# Surface energy and reaction enthalpy from the onset of SiO–CO bubbles under an oxide

## Problem

A gas bubble of submicrometre radius $r$ lies in the oxide on silicon carbide and is fed by the reaction

$$\mathrm{SiC+2\,SiO_2\rightleftharpoons 3\,SiO(g)+CO(g)}.$$

All results refer to a model with these premises:

1. The bubble is sealed, and all its gas comes from this reaction. SiC and SiO₂ have unit activity, no further condensed phase forms, and the volume of condensed matter consumed is set to zero.
2. The gas is ideal, and the reaction is at equilibrium at every radius. The standard enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$, per mole of reaction as written, are independent of temperature. The standard pressure is $P^\circ$ = 0.1 MPa.
3. The bubble is a full sphere that touches the carbide, and its wall has one constant surface energy $\gamma$. The oxide flows, stores no elastic energy and transmits the ambient pressure $P_a$.
4. At fixed temperature and ambient pressure, the radius changes in the direction that lowers the free energy.

The readings below were made for the exercise, with the temperatures rounded to the nearest 5 K. Each run uses a separate nucleus. The onset temperature is the temperature that separates shrinking from growth.

| Run | Radius $r$ (nm) | Ambient pressure $P_a$ (MPa) | Onset temperature $T$ (K) |
|---|---|---|---|
| 1 | 800 | 0.1 | 2345 |
| 2 | 200 | 0.1 | 2525 |
| 3 | 800 | 3 | 2555 |
| 4 | 400 | 0.5 | 2460 |

Take all reading errors as independent. The standard uncertainty of a temperature is $\sigma_T$ = 5 K. The relative standard uncertainties are $u_r$ = 2 % for a radius and $u_P$ = 1 % for an ambient pressure.

**(a)** Derive the bubble pressure and show that it is the smallest total pressure compatible with the equilibrium constant.

**(b)** Derive the condition for growth.

**(c)** Infer $\gamma$, $\Delta H^\circ$ and $\Delta S^\circ$ from runs 1 to 3, and show that the solution is unique.

**(d)** Propagate the reading errors to first order.

**(e)** Find the effect of common calibration errors and of a different gas composition.

**(f)** Test the model against run 4. Predict the bubble pressure and the critical radius at 2400 K and an ambient pressure of 0.1 MPa.

## Solution

### (a) Pressure in the sealed bubble

After an extent of reaction $\xi$, the volume $V=4\pi r^3/3$ holds $3\xi$ moles of SiO and $\xi$ moles of CO. With the gas constant $R$, the partial pressures are $p_{\rm SiO}=3\xi RT/V$ and $p_{\rm CO}=\xi RT/V$.

An amount $n$ of ideal gas with chemical potential $\mu$ has the Helmholtz energy $n(\mu-RT)$. Adding the work against the ambient pressure and the wall energy gives the free energy relative to the state without a bubble:

$$\Phi=\xi\,\Delta G^\circ+\xi RT\left[3\ln\frac{p_{\rm SiO}}{P^\circ}+\ln\frac{p_{\rm CO}}{P^\circ}-4\right]+P_aV+4\pi r^2\gamma, \tag{1}$$

where $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$. In $\partial\Phi/\partial\xi$ at fixed $r$, differentiating the logarithms yields $4RT$, which cancels the term $-4RT$. Setting the derivative to zero gives the law of mass action,

$$\frac{p_{\rm SiO}^3\,p_{\rm CO}}{(P^\circ)^4}=K=\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{2}$$

For an arbitrary ratio $s=p_{\rm SiO}/p_{\rm CO}$, equation (2) gives $p_{\rm CO}=P^\circ K^{1/4}s^{-3/4}$. The total pressure $P=(1+s)p_{\rm CO}$ therefore obeys

$$\frac{P}{P^\circ}=K^{1/4}\,\frac{1+s}{s^{3/4}},\qquad \frac{d\ln P}{ds}=\frac{s-3}{4s(1+s)}. \tag{3}$$

The derivative is negative for $s<3$ and positive for $s>3$, so the minimum lies at $s=3$. This is the ratio that the stoichiometry imposes on the sealed bubble. Hence

$$\boxed{P=4P^\circ\left(\frac{K}{27}\right)^{1/4}} \tag{4}$$

is both the bubble pressure and the smallest sum of partial pressures compatible with $K$. Its logarithm is

$$\ln\frac{P}{P^\circ}=A-\frac{\Theta}{T},\qquad \Theta=\frac{\Delta H^\circ}{4R},\qquad A=\frac{\Delta S^\circ}{4R}+\ln\frac{4}{27^{1/4}}. \tag{5}$$

### (b) Condition for growth

At chemical equilibrium, the logarithms in (1) cancel $\xi\Delta G^\circ$, and the remaining gas term is $-4\xi RT=-PV$. By (4), $P$ does not depend on $r$, so

$$\Phi(r)=4\pi r^2\gamma-\frac{4\pi}{3}r^3(P-P_a),\qquad \frac{d\Phi}{dr}=4\pi r^2\left(P_a+\frac{2\gamma}{r}-P\right).$$

The bubble grows when this derivative is negative:

$$\boxed{P>P_a+\frac{2\gamma}{r}} \tag{6}$$

For $P>P_a$, the free energy has its maximum at the critical radius $r_c=2\gamma/(P-P_a)$. A larger bubble keeps growing, because the right side of (6) falls with $r$ while the left side stays fixed.

At onset the two sides of (6) are equal. With $x_i=1/T_i$, run $i$ therefore satisfies

$$\ln\frac{P_i}{P^\circ}=A-\Theta x_i,\qquad P_i=P_{a,i}+\frac{2\gamma}{r_i}. \tag{7}$$

### (c) Inversion

Subtracting equation (7) for run 1 from those for runs 2 and 3 removes $A$. Dividing the two differences removes $\Theta$ and leaves one equation for $\gamma$:

$$f(\gamma)\equiv\frac{\ln(P_2/P_1)}{\ln(P_3/P_1)}=\frac{x_1-x_2}{x_1-x_3}. \tag{8}$$

Runs 1 and 2 share the ambient pressure and have $r_2<r_1$. As $\gamma$ goes from zero to infinity, $P_2/P_1$ thus rises strictly from 1 to $r_1/r_2$. Runs 1 and 3 share the radius, so $P_3/P_1=1+(P_{a,3}-P_{a,1})/P_1$ falls strictly from $P_{a,3}/P_{a,1}$ to 1. It follows that $f$ rises strictly from zero to infinity, and (8) has one root for any positive right side.

The readings give a right side of 0.8673. Trial values of 0.2 and 0.4 J/m² give $f$ = 0.710 and 1.02 and so bracket the root. Bisection yields $\gamma$ = 0.2971 J/m².

The bubble pressures at onset are then $P_1$ = 0.8428 MPa, $P_2$ = 3.071 MPa and $P_3$ = 3.743 MPa. The other parameters follow from (7):

$$\Theta=\frac{\ln(P_2/P_1)}{x_1-x_2},\qquad A=\ln\frac{P_1}{P^\circ}+\Theta x_1.$$

Their values are $\Theta$ = 4.254 × 10⁴ K and $A$ = 20.27. By (5), $\Delta H^\circ$ = 1415 kJ/mol and $\Delta S^\circ$ = 655 J/(mol K). Since $\Theta>0$, the bubble pressure rises with temperature, and growth occurs above the onset temperature.

### (d) Propagation of errors

Define the capillary share of the onset pressure, $w_i=2\gamma/(r_iP_i)$. Then

$$\delta\ln P_i=w_i(\delta\ln\gamma-\delta\ln r_i)+(1-w_i)\,\delta\ln P_{a,i}.$$

Differentiate (7), use $\delta x_i=-\delta T_i/T_i^2$, and collect the parameter shifts on the left:

$$w_i\,\delta\ln\gamma-\delta A+x_i\,\delta\Theta=e_i, \tag{9}$$

$$e_i=\frac{\Theta\,\delta T_i}{T_i^2}+w_i\,\delta\ln r_i-(1-w_i)\,\delta\ln P_{a,i}.$$

The three reading errors of a run thus act through the single combination $e_i$, whose variance is

$$\sigma_i^2=\left(\frac{\Theta\sigma_T}{T_i^2}\right)^2+w_i^2u_r^2+(1-w_i)^2u_P^2. \tag{10}$$

| Run | $w_i$ | $\Theta\sigma_T/T_i^2$ | $w_iu_r$ | $(1-w_i)u_P$ | $\sigma_i$ |
|---|---|---|---|---|---|
| 1 | 0.881 | 0.0387 | 0.0176 | 0.0012 | 0.0425 |
| 2 | 0.967 | 0.0334 | 0.0193 | 0.0003 | 0.0386 |
| 3 | 0.198 | 0.0326 | 0.0040 | 0.0080 | 0.0338 |

The temperature term is the largest of the three in each run.

To solve (9), let $(i,j,k)$ run through the cyclic permutations of $(1,2,3)$ and define

$$c_i=x_j-x_k,\qquad d_i=w_j-w_k,\qquad g_i=w_jx_k-w_kx_j,\qquad D=\sum_i c_iw_i.$$

Expanding the sums gives

$$\sum c_i=\sum c_ix_i=0,\qquad \sum d_i=\sum d_iw_i=0,\qquad \sum g_iw_i=\sum g_ix_i=0,$$

together with $\sum d_ix_i=-D$ and $\sum g_i=D$. Multiplying (9) by $c_i$, $d_i$ or $g_i$ and summing over the runs therefore isolates one unknown at a time:

$$\delta\ln\gamma=\frac{\sum c_ie_i}{D},\qquad \delta\Theta=-\frac{\sum d_ie_i}{D},\qquad \delta A=-\frac{\sum g_ie_i}{D}. \tag{11}$$

Here $D$ = −2.38 × 10⁻⁵ K⁻¹, and the sensitivities are:

| Run | $\partial\ln\gamma/\partial e_i$ | $\partial\ln\Theta/\partial e_i$ | $\partial A/\partial e_i$ |
|---|---|---|---|
| 1 | -0.196 | 0.760 | 12.62 |
| 2 | 1.474 | -0.675 | -10.95 |
| 3 | -1.279 | -0.085 | -2.67 |

The surface energy responds most to runs 2 and 3, and the enthalpy to runs 1 and 2. Because the $e_i$ are independent, their variances add:

$$\frac{\sigma_\gamma^2}{\gamma^2}=\frac{\sum c_i^2\sigma_i^2}{D^2},\qquad \sigma_\Theta^2=\frac{\sum d_i^2\sigma_i^2}{D^2},\qquad \sigma_A^2=\frac{\sum g_i^2\sigma_i^2}{D^2}. \tag{12}$$

By (5), the uncertainties of $\Delta H^\circ$ and $\Delta S^\circ$ are $4R\sigma_\Theta$ and $4R\sigma_A$. **The inferred parameters of the model are:**

- $\gamma$ = (0.297 ± 0.021) J/m²
- $\Delta H^\circ$ = (1415 ± 59) kJ/mol
- $\Delta S^\circ$ = (655 ± 23) J/(mol K)

The covariance of $\Theta$ and $A$ is $\sum d_ig_i\sigma_i^2/D^2$. Dividing it by $\sigma_\Theta\sigma_A$ gives a correlation coefficient of 0.998 between enthalpy and entropy.

The raised pressure of run 3 is what separates $\gamma$ from $A$. If all ambient pressures were zero, every $w_i$ would equal 1 and $D$ would vanish. Equation (7) would then contain these two parameters in the single combination $\gamma e^{-A}$.

For comparison, replace run 3 by a run with a radius of 400 nm at 0.1 MPa, taking its onset temperature from (7). Equation (12) then gives $\sigma_\gamma/\gamma$ = 3.7, more than ten times the present value of 0.072.

### (e) Errors common to all runs

Since $D\neq0$, the system (9) has a unique solution. For a common small fractional error $\varepsilon$, that solution can be read off by comparing the two sides.

- **All radii too large.** Here $e_i=w_i\varepsilon$, so $\delta\ln\gamma=\varepsilon$. The enthalpy and entropy are unchanged.
- **All temperatures too high.** Here $e_i=\varepsilon\Theta x_i$, so $\delta\Theta=\varepsilon\Theta$. The enthalpy is too large by the fraction $\varepsilon$, and the other two parameters are unchanged.
- **All ambient pressures too high.** Here $e_i=(w_i-1)\varepsilon$, so $\delta\ln\gamma=\delta A=\varepsilon$. The entropy shifts by $4R\varepsilon$, and the enthalpy is unchanged.

Now relax premise 1 by holding the gas at a ratio $s\neq3$, the same in every run, and keep (6) as the growth condition. By (3), the pressure exceeds (4) by the factor

$$m=\frac{27^{1/4}(1+s)}{4s^{3/4}}>1.$$

This adds $\ln m$ to $A$ and leaves $\gamma$ and $\Theta$ unchanged. An analysis based on (4) then overestimates $\Delta S^\circ$ by $4R\ln m$. The bias is positive on either side of $s=3$, because (4) is the minimum. For $s=1$ it amounts to 4.4 J/(mol K).

### (f) Predictions

Consider a further onset state with inverse temperature $x$ and capillary share $w$. Its predicted quantities must shift so that (9) still holds. Inserting (11) on the left of (9) gives their combined shift $e$ and its variance:

$$e=\sum_{i=1}^3h_ie_i,\qquad h_i=\frac{wc_i+g_i-xd_i}{D},\qquad \sigma_e^2=\sum_{i=1}^3h_i^2\sigma_i^2. \tag{13}$$

This form includes the correlations between the parameters.

**Run 4.** Equation (7) gives $P_4$ = 1.99 MPa and the onset temperature

$$T=\frac{\Theta}{A-\ln(P_4/P^\circ)},$$

which is 2461.3 K. The reading minus the prediction is -1.3 K.

To first order this difference equals $(T^2/\Theta)(e_4-e)$, where $e_4$ contains the reading errors of run 4. Its standard uncertainty is $(T^2/\Theta)\sqrt{\sigma_4^2+\sigma_e^2}$ = 6.4 K, with $\sigma_4$ from (10). The difference is smaller than this uncertainty, so run 4 is consistent with the model.

The four readings are compared below with the onset temperature from (7), plotted against the radius for the inferred $\gamma$, $\Theta$ and $A$ at ambient pressures of 0.1 MPa, 0.5 MPa and 3 MPa. Runs 1 to 3 lie on their curves by construction, whereas run 4 did not enter the inversion and still falls within 1.3 K of the middle curve. A bubble grows above its curve and shrinks below it, and the curves draw together at small radii, where the capillary pressure $2\gamma/r$ outweighs the ambient pressure.

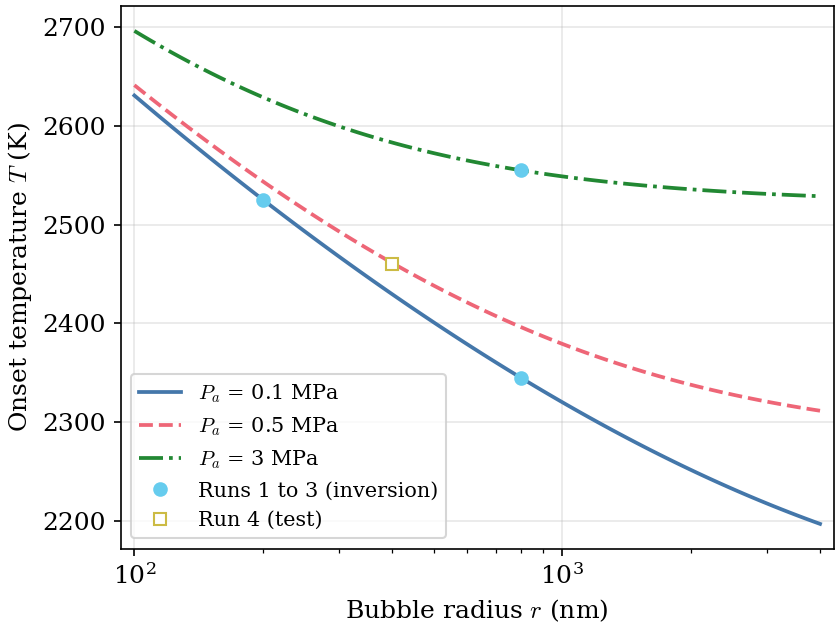

The sum rules of part (d) give $\sum h_i=1$, $\sum h_iw_i=w$ and $\sum h_ix_i=x$. Each calibration error of part (e) therefore produces $e=e_4$, and run 4 cannot reveal it.

**Bubble pressure.** At 2400 K, equation (5) gives $P$ = 1.28 MPa. Its error is

$$\delta\ln P=\delta A-x\,\delta\Theta=\frac{\sum(xd_i-g_i)e_i}{D},$$

which corresponds to a relative standard uncertainty of 6.6 %.

**Critical radius.** At this temperature and an ambient pressure of 0.1 MPa, $r_c$ = 505 nm, and larger nuclei grow. With temperature and ambient pressure fixed, $e=w\,\delta\ln r_c$, where $w$ = 0.922. The relative uncertainty of $r_c$ is thus $\sigma_e/w$ = 3.4 %. It is smaller than that of either $\gamma$ or $P$, because their errors partly cancel in $2\gamma/(P-P_a)$.

### Check against the generating parameters

The temperatures in the data table were obtained from (7) and then rounded. The assumed model parameters were $\gamma$ = 0.3 J/m², $\Delta H^\circ$ = 1400 kJ/mol and $\Delta S^\circ$ = 650 J/(mol K). Each inferred value lies within one standard uncertainty of its generating value.

Rounding changed the temperatures of runs 1 to 3 by 2.01 K, 0.18 K and 1.02 K. With these errors, (11) predicts $\delta\ln\gamma$ = -0.0098 and $\delta\ln\Theta$ = 0.0105. The nonlinear inversion of part (c) departs from the generating values by $\delta\ln\gamma$ = -0.0097 and $\delta\ln\Theta$ = 0.0104, so the first-order propagation of the rounding errors accounts for both shifts.